# Curvature from laser-array spot spacing at oblique incidence

## Result

An array of parallel laser beams meets a reflecting surface at the angle $\theta$ from the normal, and the reflected spots are read on a plane at distance $L$. Let $d_0$ be the spot spacing for a flat sample, $\Delta d_x$ the change of the spacing in the plane of incidence, and $\Delta d_y$ the change perpendicular to that plane. The curvature changes are

$$
\Delta\kappa_{xx}=-\frac{\Delta d_x}{d_0}\,\frac{\cos\theta}{2L},\qquad
\Delta\kappa_{yy}=-\frac{\Delta d_y}{d_0}\,\frac{1}{2L\cos\theta}.
$$

The cosine stands in the numerator for one direction and in the denominator for the other. Using $\cos\theta/(2L)$ for both directions multiplies the perpendicular curvature by $\cos^2\theta$, a relative error of $-\sin^2\theta$.

## Conventions and premises

- The chief ray hits the sample at the origin. The axis $z$ is the outward normal there, $x$ lies in the plane of incidence and $y$ is perpendicular to it.
- The surface near the origin is $z=\tfrac12\kappa_{xx}x^2+\kappa_{xy}xy+\tfrac12\kappa_{yy}y^2$. Positive curvature means concave towards the light.
- The height and the tilt of the surface at the origin stay fixed while the sample bends, so $\theta$ and $L$ are constant.
- The detector plane is perpendicular to the reflected chief ray, and $L$ is measured along that ray.
- The beams obey the law of reflection, and their offsets from the chief ray are kept to first order.
- The spacing $d_x$ is the component, along the detector axis in the plane of incidence, of the separation of two beams that are neighbours in that plane. The spacing $d_y$ is defined in the same way for the perpendicular direction.

## Setting

A Ag film is evaporated onto an initially flat, freely supported Si(001) plate, and the array looks at the film side at near-normal incidence. The array axes $x$ and $y$ lie along the $\langle100\rangle$ directions of the plate.

| Quantity | Value |
|---|---|
| angle of incidence $\theta$ | 8° |
| detector distance $L$ | 1 m |
| flat-sample spacing $d_0$ | 2 mm |
| plate thickness $h_s$ | 0.2 mm |
| film thickness $h_f$ | 100 nm |
| film stress $\sigma$, equal in $x$ and $y$ (assumed) | 50 MPa |
| $C_{11}$ of Si (compiled value, Oses 2018) | 165.64 GPa |
| $C_{12}$ of Si (compiled value, Oses 2018) | 63.94 GPa |

The stress is a parameter of the model, so the curvatures and spot shifts below belong to the model film. For a film much thinner than the plate, the balance of moments proved below gives

$$
\kappa_{xx}=\kappa_{yy}=\kappa=\frac{6\,\sigma h_f}{M h_s^2},\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
$$

Here $M$ = 180 GPa and $\kappa$ = 0.00416 m⁻¹. The corresponding readings are $\Delta d_x$ = −16.81 µm and $\Delta d_y$ = −16.48 µm. Both are negative, because a surface concave towards the light draws the spots together.

## Wrong attempt: one cosine factor for both directions

**This attempt is wrong. Its formula for the perpendicular direction is false, and so are the stresses drawn from it.**

> 1. At oblique incidence the footprint of the array is stretched. Two neighbouring beams land a distance $d_0/\cos\theta$ apart.
> 2. The surface slopes at the two landing points differ by $\kappa d_0/\cos\theta$.
> 3. Reflection doubles a change of slope, so the two reflected beams differ in direction by $2\kappa d_0/\cos\theta$.
> 4. Over the distance $L$ the spacing changes by $\Delta d=-2L\kappa d_0/\cos\theta$.
> 5. Nothing in this argument depends on the direction in which the two beams are neighbours. Hence, for both directions,
>
> $$\kappa=-\frac{\Delta d}{d_0}\,\frac{\cos\theta}{2L}.$$

Applied to the readings, this formula returns $\kappa_{xx}$ = 0.00416 m⁻¹ and $\kappa_{yy}$ = 0.00408 m⁻¹. The plate relation then turns the two curvatures into film stresses of 49.79 MPa along $x$ and 49.24 MPa along $y$. The wrong answer is a film with unequal stresses in the two directions.

## Symptom

The reported anisotropy stays with the optical bench when the sample is turned.

Let the plate have curvatures $\kappa_p$ and $\kappa_q$ along two perpendicular directions $p$ and $q$ marked on it, with no twist between them. The wrong formula is correct in the plane of incidence and multiplies the other curvature by $\cos^2\theta$. A quarter turn of the plate about its normal therefore changes the report as follows.

| Mounting | reported along $p$ | reported along $q$ |
|---|---|---|
| $p$ in the plane of incidence | $\kappa_p$ | $\kappa_q\cos^2\theta$ |
| $q$ in the plane of incidence | $\kappa_p\cos^2\theta$ | $\kappa_q$ |

The curvature along a marked direction belongs to the plate and cannot depend on the mounting. For $\theta\neq0$ and nonzero curvatures the two rows contradict each other, so the formula is false.

For the model film $\kappa_p=\kappa_q$. Both mountings then report the larger curvature in the plane of incidence, whichever marked direction lies there.

## Faulty line

The fault is in line 5. Lines 1 to 4 hold for two beams that are neighbours in the plane of incidence. Two of their steps change for beams that are neighbours perpendicular to it:

- The footprint is not stretched along $y$, so the landing points are $d_0$ apart instead of $d_0/\cos\theta$.
- A slope along $y$ tilts the normal out of the plane of incidence. The reflected beam then turns by $2\cos\theta$ times the slope instead of twice the slope.

Each change contributes one factor $\cos\theta$ to $\Delta d_y$. Mending the footprint alone would give $\kappa_{yy}=-(\Delta d_y/d_0)/(2L)$, which still lacks the factor $1/\cos\theta$.

## Mended derivation

### Landing points

The incoming direction is $\mathbf u=(\sin\theta,0,-\cos\theta)$. Two unit vectors perpendicular to it are $\mathbf e_1=(\cos\theta,0,\sin\theta)$ and $\mathbf e_2=(0,1,0)$. A beam of the array is labelled by its offsets $a$ along $\mathbf e_1$ and $b$ along $\mathbf e_2$.

The surface height is of second order in the offsets, so to first order the beam lands where $a\mathbf e_1+b\mathbf e_2+s\mathbf u$ has $z=0$. This requires $s=a\tan\theta$, and the landing point is

$$
x=a\cos\theta+a\tan\theta\sin\theta=\frac{a}{\cos\theta},\qquad y=b.
$$

### Slopes

The surface slopes at the landing point are

$$
g_x=\kappa_{xx}\frac{a}{\cos\theta}+\kappa_{xy}b,\qquad
g_y=\kappa_{xy}\frac{a}{\cos\theta}+\kappa_{yy}b .
$$

The normal is $\mathbf n=(-g_x,-g_y,1)$, whose length differs from 1 in second order.

### Reflected directions

The law of reflection is $\mathbf r=\mathbf u-2(\mathbf u\cdot\mathbf n)\mathbf n$. With $\mathbf u\cdot\mathbf n=-\cos\theta-g_x\sin\theta$, the first-order result is

$$
\mathbf r=(\sin\theta,0,\cos\theta)-2g_x(\cos\theta,0,-\sin\theta)-2g_y\cos\theta\,(0,1,0).
$$

The first vector is the direction $\mathbf r_0$ of the reflected chief ray. The other two vectors, $\mathbf f_1=(\cos\theta,0,-\sin\theta)$ and $\mathbf f_2=(0,1,0)$, are perpendicular to it and serve as detector axes. The slope $g_x$ turns the beam by $2g_x$, and the slope $g_y$ turns it by $2g_y\cos\theta$.

### Spots on the detector

The landing point has the component $(a/\cos\theta)\cos\theta=a$ along $\mathbf f_1$ and the component $b$ along $\mathbf f_2$. A flat sample therefore reproduces the incoming array, and $d_0$ is also the spacing of the incoming beams.

The path from the landing point to the detector differs from $L$ in first order. It multiplies deflections that are themselves of first order, so $L$ suffices. The spot coordinates are

$$
\begin{pmatrix}X\\Y\end{pmatrix}=
\begin{pmatrix}
1-\dfrac{2L\kappa_{xx}}{\cos\theta} & -2L\kappa_{xy}\\
-2L\kappa_{xy} & 1-2L\kappa_{yy}\cos\theta
\end{pmatrix}
\begin{pmatrix}a\\b\end{pmatrix}.
$$

### Spacings

Two beams that differ by $d_0$ in $a$ have the spacing $d_x=d_0(1-2L\kappa_{xx}/\cos\theta)$. Two beams that differ by $d_0$ in $b$ have the spacing $d_y=d_0(1-2L\kappa_{yy}\cos\theta)$. Subtracting two states of the sample gives

$$
\Delta d_x=-\frac{2Ld_0}{\cos\theta}\,\Delta\kappa_{xx},\qquad
\Delta d_y=-2Ld_0\cos\theta\,\Delta\kappa_{yy},
$$

and solving for the curvatures gives the stated result.

With the readings of the setting, the mended formula returns $\kappa_{yy}$ = 0.00416 m⁻¹, equal to $\kappa_{xx}$. A ray trace on the full paraboloid, with two beams at offsets $\pm d_0/2$ in each direction, reproduces both spacing changes of the setting to within one part in a million.

## Consequences

**Reference spacing.** The spacings are linear in the curvatures. The result therefore also holds between two curved states, provided that $d_0$ remains the flat-sample spacing. Dividing instead by the spacing of an initial state with curvature $\kappa_i$ in the plane of incidence multiplies the inferred $\Delta\kappa_{xx}$ by $1/(1-2L\kappa_i/\cos\theta)$.

**Twist.** Beams that are neighbours along one array axis are displaced along the other by $-2L\kappa_{xy}d_0$. This relation contains no cosine. The three curvature components thus carry the factors $\cos\theta$, $1$ and $1/\cos\theta$.

**Equal curvatures.** If $\kappa_{xx}=\kappa_{yy}=\kappa$ and the sample was flat at first, the product and the ratio of the two spacing changes give

$$
|\kappa|=\frac{\sqrt{\Delta d_x\,\Delta d_y}}{2Ld_0},\qquad
\frac{\Delta d_y}{\Delta d_x}=\cos^2\theta .
$$

The first relation yields the curvature without the angle, and the second yields the angle without $L$. Unequal spot shifts at oblique incidence are thus what an equally curved plate produces.

The spacing change $\Delta d$ in each direction is plotted against the angle of incidence for the model film, with $\kappa$ = 0.00416 m⁻¹, $L$ = 1 m and $d_0$ = 2 mm held fixed. The two curves start together at normal incidence and separate as $\theta$ grows: $\Delta d_x$ becomes larger in magnitude and $\Delta d_y$ smaller, although the two curvatures stay equal.

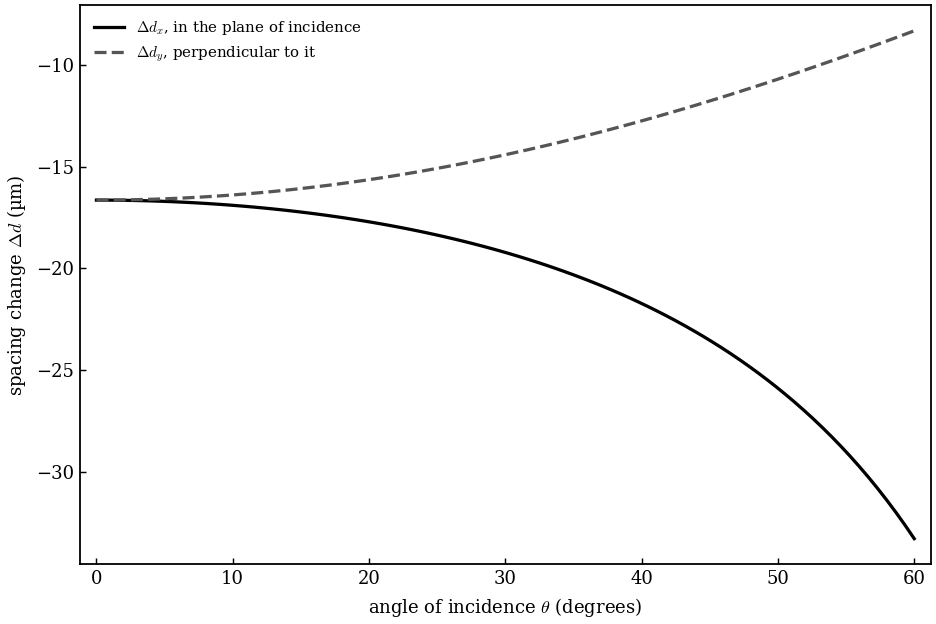

## Plate relation

Let $\zeta$ be the height above the midplane of the plate, with the film at $\zeta=h_s/2$. Bending with positive curvature shortens the film side, so the plate strains are $\varepsilon_i=\varepsilon_i^0-\kappa_i\zeta$, where $i$ is $x$ or $y$ and $\kappa_x$, $\kappa_y$ stand for $\kappa_{xx}$, $\kappa_{yy}$.

The stress normal to the plate vanishes, which fixes $\varepsilon_z=-C_{12}(\varepsilon_x+\varepsilon_y)/C_{11}$. Inserting this into Hooke's law for a cubic crystal gives

$$
\sigma_x=Q_{11}\varepsilon_x+Q_{12}\varepsilon_y,\qquad
Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad
Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},
$$

and the same with $x$ and $y$ exchanged.

The film pulls with the force $\sigma_{f,i}h_f$ per unit width at the lever arm $h_s/2$, where $\sigma_{f,i}$ is the film stress along $i$. The uniform strains $\varepsilon_i^0$ contribute no moment about the midplane, and the bending strains contribute through $\int\zeta^2d\zeta=h_s^3/12$. With no external moment,

$$
\sigma_{f,x}h_f\,\frac{h_s}{2}=\frac{h_s^3}{12}\left(Q_{11}\kappa_{xx}+Q_{12}\kappa_{yy}\right),
$$

so that

$$
\sigma_{f,x}=\frac{h_s^2}{6h_f}\left(Q_{11}\kappa_{xx}+Q_{12}\kappa_{yy}\right),\qquad
\sigma_{f,y}=\frac{h_s^2}{6h_f}\left(Q_{12}\kappa_{xx}+Q_{11}\kappa_{yy}\right).
$$

Equal film stresses give equal curvatures, and $Q_{11}+Q_{12}=M$ yields the formula used in the setting. In these cube axes shear stress is coupled to shear strain alone. A film without in-plane shear stress therefore leaves $\kappa_{xy}=0$.

## Size of the error

The slip leaves $\kappa_{xx}$ correct and replaces $\kappa_{yy}$ by $\kappa_{yy}\cos^2\theta$. For equal curvatures, the mean of the two is changed by the fraction $-\tfrac12\sin^2\theta$. The sum of the two plate relations contains the curvatures through their sum, so the mean film stress has the same fractional error.

The difference of the plate relations contains $Q_{11}-Q_{12}=C_{11}-C_{12}$. The slip thus creates the false stress difference

$$
\sigma_{f,x}-\sigma_{f,y}=\sigma\,\frac{C_{11}-C_{12}}{M}\,\sin^2\theta .
$$

In the setting, at 8°, the errors are:

| Quantity | Correct | With the slip | Error |
|---|---|---|---|
| $\kappa_{yy}$ | 0.00416 m⁻¹ | 0.00408 m⁻¹ | −1.94 % |
| mean film stress | 50 MPa | 49.52 MPa | −0.968 % |
| stress difference $\sigma_{f,x}-\sigma_{f,y}$ | 0 | 0.547 MPa | 0.547 MPa |

Both stresses come out too low, including the one along $x$, because the plate relation couples $\sigma_{f,x}$ to the faulty $\kappa_{yy}$.

The same formulas at larger angles give:

| $\theta$ | error of $\kappa_{yy}$ | error of the mean stress |
|---|---|---|
| 20° | −11.7 % | −5.85 % |
| 45° | −50 % | −25 % |

As $\theta$ tends to zero, both cosine factors tend to 1 and the error vanishes as $\theta^2$, with $\theta$ in radians. A check at normal incidence therefore cannot reveal the slip, whereas the quarter turn at oblique incidence does.